# Core charge and the response to a change in energy

A pseudopotential replaces the inner part of an atom by something smoother. It is usually built at the energy of an atomic level, but in a molecule or solid the electron's energy shifts. Will the replacement still work there? In 1979 Hamann, Schlüter and Chiang built pseudopotentials around a condition that helps: put the right amount of charge inside the core radius $r_c$. Hydrogen 1s, solved exactly and then with three trial replacements, shows what charge has to do with energy.

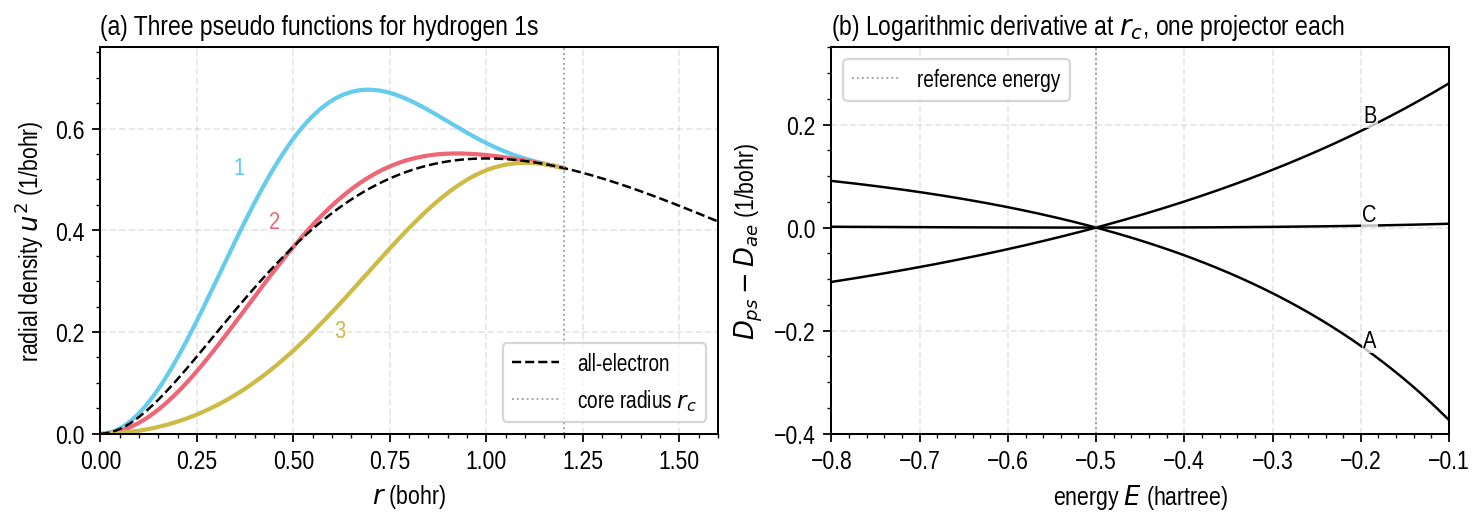

The two panels use different measurements. Panel (a) looks inside the atom at one energy: the area under $u^2$ up to $r_c$ is the core charge, where $u$ is $r$ times the radial wave function. Panel (b) stands at $r_c$ and varies the energy. It records the logarithmic derivative $D=u'/u$, which is all that the region outside learns about the core. Plotted is the pseudo value minus the all-electron one.

They are connected because a higher energy makes $u$ bend more strongly towards the axis. The effect on $D$ builds up through the core in proportion to $u^2$, so that, in atomic units,

$$\frac{dD}{dE}=-\frac{2}{u(r_c)^2}\int_0^{r_c}u^2\,dr .$$

This holds for the true atom and for each replacement. A pseudo function with too little core charge therefore gives a rising difference in panel (b).

Take curve B. Between $-0.6$ and $-0.4$ hartree it climbs from about $-0.04$ to $+0.05$, a slope of about $0.45$. In panel (a), all the functions meet at $r_c$ with $u^2\approx0.52$. The missing charge is then

$$\tfrac12\times0.45\times0.52\approx0.12\ \text{electrons}.$$

Now measure it from the inside. Find the coloured curve that runs below the dashed one through the core. Read the gap between them at the four vertical grid lines from 0.25 to 1.00 bohr, add the four gaps and multiply by the spacing, 0.25 bohr. The area comes out close to the same 0.12, although no energy was varied.

Curve C shows how little the condition asks for. Its partner in panel (a) does not follow the dashed line: it starts below, crosses over and continues above. The deficit and the surplus cancel in the area, and that is enough to make C flat at the reference energy. To first order in the energy shift, the outside world responds to the total core charge, however it is arranged.

For someone building a pseudopotential, this turns a question about many energies into one integral at a single energy. The slight lift of C at the right edge is a higher-order error, which equal charge alone does not remove.